Nakagawa's silicon limit for a 50 µm IGBT: worked problem

Problem

I want the on-state voltage VF of a 600 V class silicon IGBT when electrons carry all the current (Jp = 0). That condition is what I mean by the limit here.

Given: base width W = 50 µm, current density J = 500 A/cm², T = 300 K. The band gap is Eg = 1.12 eV (compiled value, Wing 2021).

Assumed model parameters:
- electron diffusivity in the base Dn = a/(n + nb), with a = 3.2 × 10¹⁸ cm⁻¹ s⁻¹ and nb = 9.4 × 10¹⁶ cm⁻³
- p-collector dose Q = 10¹³ cm⁻², thickness WE = 0.2 µm, electron diffusivity Dn,E = 10 cm²/s
- effective density of states N = √(Nc Nv) = 2.5 × 10¹⁹ cm⁻³
- channel resistance Rch = 2 × 10⁻⁴ Ω cm²

Solution

I put x = 0 at the collector junction and x = W at the emitter side, and count J positive along +x. q is the elementary charge. My premises are one-dimensional steady state, no recombination in the base or collector, n = p in the base, Boltzmann statistics, the Einstein relation and no gap narrowing.

1. Transport. Zero hole current means qμp p E = qDp dp/dx, so with p = n

E = (kT/q)(1/n) dn/dx.

Electron drift then equals electron diffusion, and

J = qμn n E + qDn dn/dx = 2qDn dn/dx.

2. Density profile. I insert Dn, separate and integrate from 0 to W:

n(W) = (n0 + nb) exp[JW/(2qa)] − nb, where n0 = n(0).

3. Collector boundary. I take the collector uniformly doped, NA = Q/WE, in low injection, with zero electron density at its contact. Electrons diffuse across it, so J = qDn,E nE/WE, where nE is their density at the junction edge. Flat quasi-Fermi levels across the junction give nE NA = n0². Hence

n0 = √[QJ/(qDn,E)] = 5.59 × 10¹⁶ cm⁻³.

Check: nE/NA = (n0 WE/Q)² = 0.012, consistent with low injection.

4. Voltage. With Jp = 0 the hole quasi-Fermi level is flat from the collector contact to x = W. The splitting at x = W is therefore the whole semiconductor voltage, and np = ni² exp(qV/kT) gives V = (2kT/q) ln[n(W)/ni]. Adding the channel drop:

VF = (2kT/q) ln{[(n0 + nb) exp(JW/(2qa)) − nb]/ni} + Rch J.

5. Numbers.

JW/(2qa) = (500 A cm⁻²)(0.00500 cm) / [2(1.602 × 10⁻¹⁹ C)(3.2 × 10¹⁸ cm⁻¹ s⁻¹)] = 2.44

n(W) = 1.62 × 10¹⁸ cm⁻³

ni = N exp[−Eg/(2kT)] = 9.78 × 10⁹ cm⁻³

kT/q = 25.9 mV

Collector junction: (2kT/q) ln(n0/ni) = 0.804 V
Base: (2kT/q) ln[n(W)/n0] = 0.174 V
Channel: (2 × 10⁻⁴ Ω cm²)(500 A cm⁻²) = 0.100 V

Result: VF = 1.08 V for this model device.

6. Reading the result. Substituting ni turns the semiconductor part into

V = Eg/q − (2kT/q) ln[N/n(W)].

Since n(W) < N here, the junction and base together drop less than Eg/q = 1.12 V.

Only the total VF crosses the line Eg/q, at a current density above the worked case of 500 A/cm². The curves add the junction, base and channel drops in turn as J varies, with W = 50 µm, T = 300 K and the other model parameters held fixed.

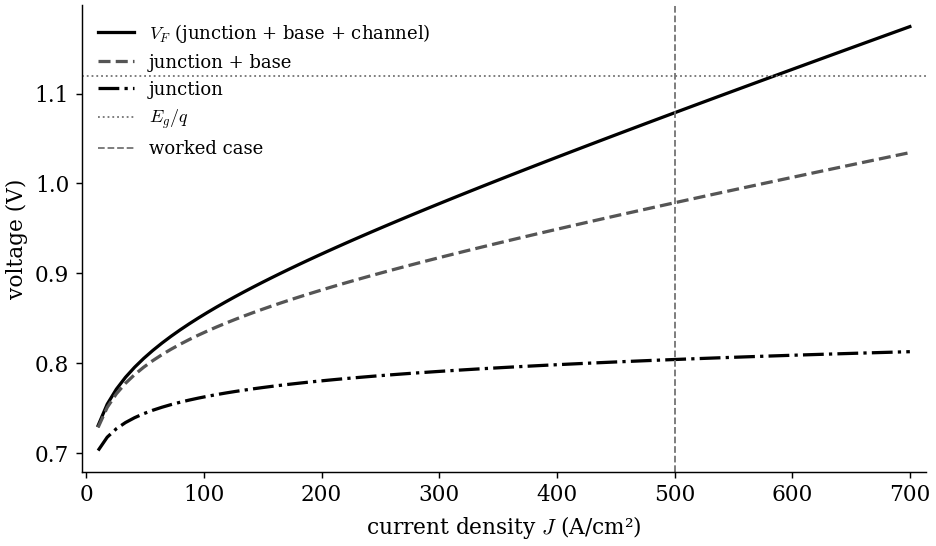

